# Ordering of lifetime projections by voltage-acceleration model

## Statement

Let $t(V)$ be the time to breakdown of a gate dielectric under a constant voltage $V>0$. Temperature, gate area, polarity and the failed fraction that defines $t$ are held fixed. $V$ is the magnitude of the voltage across the dielectric. The stress voltage is $V_s$, the use voltage is $V_u$, and

$$0<V_u<V_s,\qquad r=\frac{V_s}{V_u}>1 .$$

The logarithm is natural. The log life gain from stress to use is

$$G=\ln\frac{t(V_u)}{t(V_s)} .$$

Three models are compared, with positive constants $A,B,C,\gamma,n,H$ and a fixed reference voltage $V_{\rm ref}$:

- exponential-$V$: $t=A\,e^{-\gamma V}$;
- power law: $t=B\,(V/V_{\rm ref})^{-n}$;
- exponential-$1/V$: $t=C\,e^{H/V}$.

They share the same life $t_s=t(V_s)$ and the same slope at stress,

$$g=-\left.\frac{d\ln t}{dV}\right|_{V_s}>0 .$$

**Ordering.** The gains of the three models are

$$G_E=gV_s\left(1-\frac1r\right),\qquad G_P=gV_s\ln r,\qquad G_I=gV_s(r-1),$$

and for every $r>1$

$$G_E<G_P<G_I .$$

**Bound.** Let $s(V)=-d\ln t/dV$ be the local slope of any further model with the same $t_s$ and $g$, continuous on $[V_u,V_s]$. If

$$g\le s(V)\le g\left(\frac{V_s}{V}\right)^2\qquad (V_u\le V\le V_s),$$

then its gain satisfies $G_E\le G\le G_I$. The condition on $s(V)$ is a premise of the bound. A shared life and slope at $V_s$ do not supply it: by themselves they are compatible with every positive gain.

## Proof of the ordering

**Step 1: matching the slope.** Differentiation of the three logarithms gives

$$-\frac{d\ln t}{dV}=\gamma,\qquad \frac nV,\qquad \frac{H}{V^2}.$$

Setting each equal to $g$ at $V=V_s$ fixes the acceleration parameters:

$$\gamma=g,\qquad n=gV_s,\qquad H=gV_s^2 .$$

The prefactors $A$, $B$ and $C$ are fixed by $t(V_s)=t_s$. They cancel in the ratio $t(V_u)/t(V_s)$.

**Step 2: the gains.** With these parameters,

$$G_E=\gamma(V_s-V_u)=gV_s\left(1-\frac1r\right),$$

$$G_P=n\ln\frac{V_s}{V_u}=gV_s\ln r,$$

$$G_I=H\left(\frac1{V_u}-\frac1{V_s}\right)=gV_s^2\,\frac{r-1}{V_s}=gV_s(r-1).$$

**Step 3: the inequality.** Put $w=V/V_s$, which runs from $1/r$ at use to 1 at stress. For $0<w<1$,

$$1<\frac1w<\frac1{w^2}.$$

These functions are continuous on $[1/r,1]$ and differ everywhere except at $w=1$, so integration keeps the inequalities strict:

$$\int_{1/r}^1 dw<\int_{1/r}^1\frac{dw}{w}<\int_{1/r}^1\frac{dw}{w^2}.$$

The integrals are $1-1/r$, $\ln r$ and $r-1$. Multiplication by $gV_s>0$ proves $G_E<G_P<G_I$. $\blacksquare$

The proof also shows the cause of the ordering. The three models have equal slopes at $V_s$, but toward lower voltage the slope stays constant in the first, grows as $1/V$ in the second and grows as $1/V^2$ in the third.

## Proof of the bound and its condition

Since $s(V)$ is continuous, the fundamental theorem of calculus gives

$$G=\int_{V_u}^{V_s}s(V)\,dV .$$

Integrating the assumed inequality for $s(V)$ yields

$$g(V_s-V_u)\le G\le gV_s^2\left(\frac1{V_u}-\frac1{V_s}\right),$$

which is $G_E\le G\le G_I$. The exponential-$V$ and exponential-$1/V$ models attain the two ends. $\blacksquare$

To see what happens without the condition, consider the family

$$s_p(V)=g\left(\frac{V_s}{V}\right)^p$$

with real $p$. Every member has slope $g$ at $V_s$, and its prefactor can be chosen to give the life $t_s$. Its gain is $gV_sJ_p(r)$, where

$$J_p(r)=\int_{1/r}^1w^{-p}\,dw=
\begin{cases}
\dfrac{r^{p-1}-1}{p-1}, & p\ne1,\\[2mm]
\ln r, & p=1.
\end{cases}$$

For $0<w<1$ the integrand increases strictly with $p$, and so does $J_p$. The three models are the members $p=0,1,2$. Members with $0\le p\le2$ fulfil the condition and lie inside the bound.

Two members outside that range show the failure explicitly. For $p=3$, $\ln t$ equals a constant plus a positive multiple of $1/V^2$, and

$$J_3-J_2=\frac{r^2-1}{2}-(r-1)=\frac{(r-1)^2}{2}>0 .$$

This model projects a longer life than exponential-$1/V$. For $p=-1$, $\ln t$ equals a constant minus a positive multiple of $V^2$, and

$$J_0-J_{-1}=\left(1-\frac1r\right)-\frac12\left(1-\frac1{r^2}\right)=\frac12\left(1-\frac1r\right)^2>0 .$$

This model projects a shorter life than exponential-$V$.

At fixed $r>1$, $J_p$ is continuous in $p$, tends to infinity as $p\to\infty$ and tends to zero as $p\to-\infty$. By the intermediate value theorem it takes every positive value. This proves that life and slope at one voltage do not bound the gain.

## Consequences

### Width of the interval

The difference between the outer gains is

$$G_I-G_E=gV_s\left(r-2+\frac1r\right)=gV_s\frac{(r-1)^2}{r}.$$

The two projected lives therefore differ by the factor

$$\frac{t_I(V_u)}{t_E(V_u)}=\exp\left[gV_s\frac{(r-1)^2}{r}\right],$$

which does not contain $t_s$. In terms of the fractional voltage reduction $\delta=1-V_u/V_s$, one has $r=1/(1-\delta)$ and

$$\frac{(r-1)^2}{r}=\frac{\delta^2}{1-\delta}.$$

The width thus begins at second order in $\delta$, as it must for models with equal values and slopes at $V_s$.

### Position of the power law

Let $x=\ln r>0$. The distances from the power-law gain to its two neighbours are

$$\frac{G_P-G_E}{gV_s}=x-1+e^{-x},\qquad \frac{G_I-G_P}{gV_s}=e^x-1-x .$$

The second minus the first is $2(\sinh x-x)$. This is positive, because it vanishes at $x=0$ and its derivative $2(\cosh x-1)$ is positive for $x>0$. On the logarithmic life scale the power law is nearer to exponential-$V$ than to exponential-$1/V$.

### Uncertain slope

If the shared slope is known to lie in $g_-\le g\le g_+$ with $g_->0$, the bound must cover this range too. Both outer gains are proportional to $g$, so

$$g_-V_s\left(1-\frac1r\right)\le G\le g_+V_s(r-1)$$

for every model that fulfils the slope condition with its own $g$ in that range.

### Permitted use voltage

Let a life $t_{\rm req}>t_s$ be required, and define

$$y=\frac{1}{gV_s}\ln\frac{t_{\rm req}}{t_s}>0 .$$

The highest permitted voltage follows from $J_p(V_s/V)=y$. For the three models this gives

$$V_E=V_s(1-y),\qquad V_P=V_se^{-y},\qquad V_I=\frac{V_s}{1+y},$$

where $V_E$ is positive if $y<1$. Since $J_p(r)$ increases with both $p$ and $r$, a larger $p$ reaches the same gain at a smaller $r$, hence at a higher voltage. For $0<y<1$,

$$V_E<V_P<V_I .$$

The model with the largest gain at a given use voltage also permits the highest voltage at a given life.

### Fields instead of voltages

Let the dielectric have a fixed thickness $d$ and a uniform field $F=V/d$. The slope with respect to field is $g_F=-d\ln t/dF=gd$ at stress, so

$$g_FF_s=gV_s,\qquad \frac{F_s}{F_u}=r .$$

The gains are the same in both descriptions, and the thickness drops out.

### A voltage offset

Suppose that $V$ is instead the applied voltage and that the dielectric carries $V-V_0$, with a constant $0<V_0<V_u$. A member of the family written in the dielectric voltage then has the slope

$$s(V)=g\left(\frac{V_s-V_0}{V-V_0}\right)^p .$$

For $V_u\le V<V_s$,

$$\frac{V_s-V_0}{V-V_0}-\frac{V_s}{V}=\frac{V_0(V_s-V)}{V(V-V_0)}>0 .$$

The offset leaves the gain for $p=0$ unchanged and raises it for $p>0$. For exponential-$1/V$ the gain becomes

$$G_I'=g\,\frac{(V_s-V_0)(V_s-V_u)}{V_u-V_0},$$

which exceeds $gV_s(r-1)$. The ordering persists, since it holds in terms of $V-V_0$, but the upper bound has to be evaluated with the dielectric voltage.

### Two stress readings instead of a shared slope

Let the models share lives $t_1$ at $V_1$ and $t_2$ at $V_2$, with $V_u<V_1<V_2$ and $t_1>t_2$. Their slopes are proportional to $V^{-p}$, and the constant of proportionality follows from $\ln(t_1/t_2)$. The gain from $V_1$ to $V_u$ is

$$G_p^{(2)}=\ln\frac{t_1}{t_2}\;
\frac{\displaystyle\int_{V_u}^{V_1}(V_1/V)^p\,dV}
{\displaystyle\int_{V_1}^{V_2}(V_1/V)^p\,dV}.$$

In the numerator $V_1/V>1$ except at the upper end, so the numerator increases with $p$. In the denominator $V_1/V<1$ except at the lower end, so the denominator decreases with $p$. The quotient increases strictly with $p$, and the ordering exponential-$V$, power law, exponential-$1/V$ holds again. The slopes at $V_1$ now differ between the models, so the gains are given by this quotient and not by the formulas with a common $g$.

## Numerical illustration: Al₂O₃ on GaN

A model Al₂O₃ gate dielectric on GaN is stressed at 14 V and used at 8 V. Both are taken as voltages across the Al₂O₃. The assumed slope at stress is $g=$ 1.5 V⁻¹, and the assumed life at stress is 1000 s. The required life is 10 years, with one year counted as 31557600 s.

The voltage ratio is $r=$ 1.75, and $gV_s=$ 21. The latter is also the exponent $n$ of the matched power law. The formulas for the gains and permitted voltages give:

| Model | Log life gain | Life multiplier | Life at use (years) | Permitted voltage (V) |
|---|---:|---:|---:|---:|
| exponential-$V$ | 9 | 8100 | 0.257 | 5.56 |
| power law | 11.8 | 1.27 × 10⁵ | 4.02 | 7.66 |
| exponential-$1/V$ | 15.8 | 6.92 × 10⁶ | 219 | 8.73 |

The outer gains differ by 6.75, which is a factor of 854 in projected life. The exponential-$V$ and power-law projections miss the required life at the use voltage, while the exponential-$1/V$ projection meets it. The permitted voltages give the same verdict: the use voltage lies above the first two and below the third. These lives belong to the model with its assumed slope and stress life. For that slope, the outer gains bound every model that fulfils the stated condition on $s(V)$ between use and stress.

The comparison of the use voltage with the permitted voltages is shown by the projected life $t(V)$ of the three models, with the life of 1000 s and the slope $g=$ 1.5 V⁻¹ at 14 V held fixed. On the logarithmic life scale the curves share a tangent at the stress voltage and separate toward lower voltage. Each crosses the required life at its permitted voltage, and at 8 V only the exponential-$1/V$ curve lies above that life.

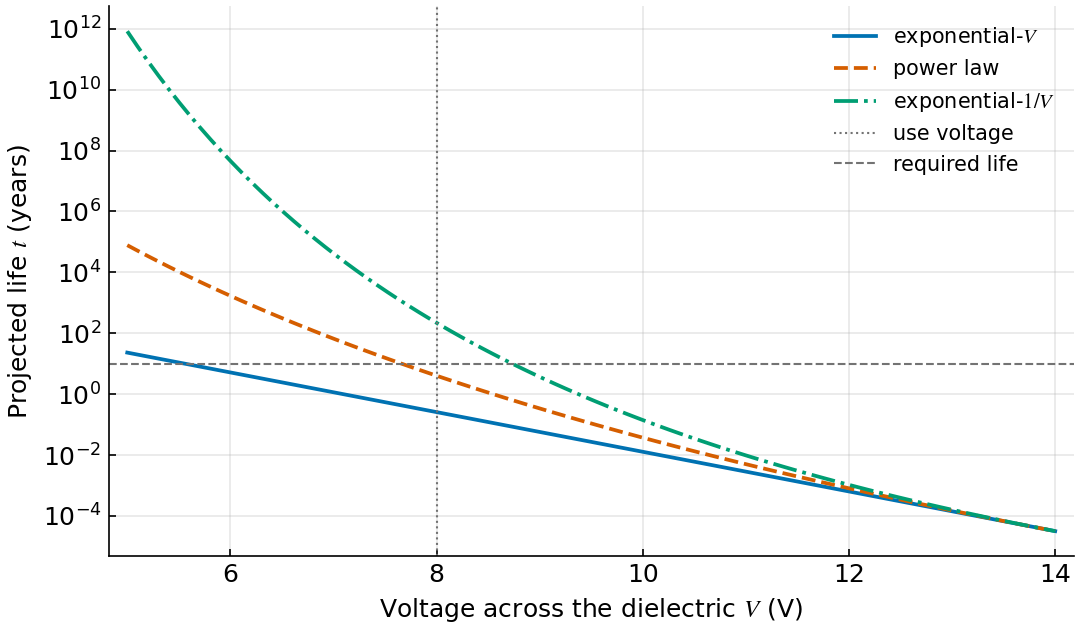

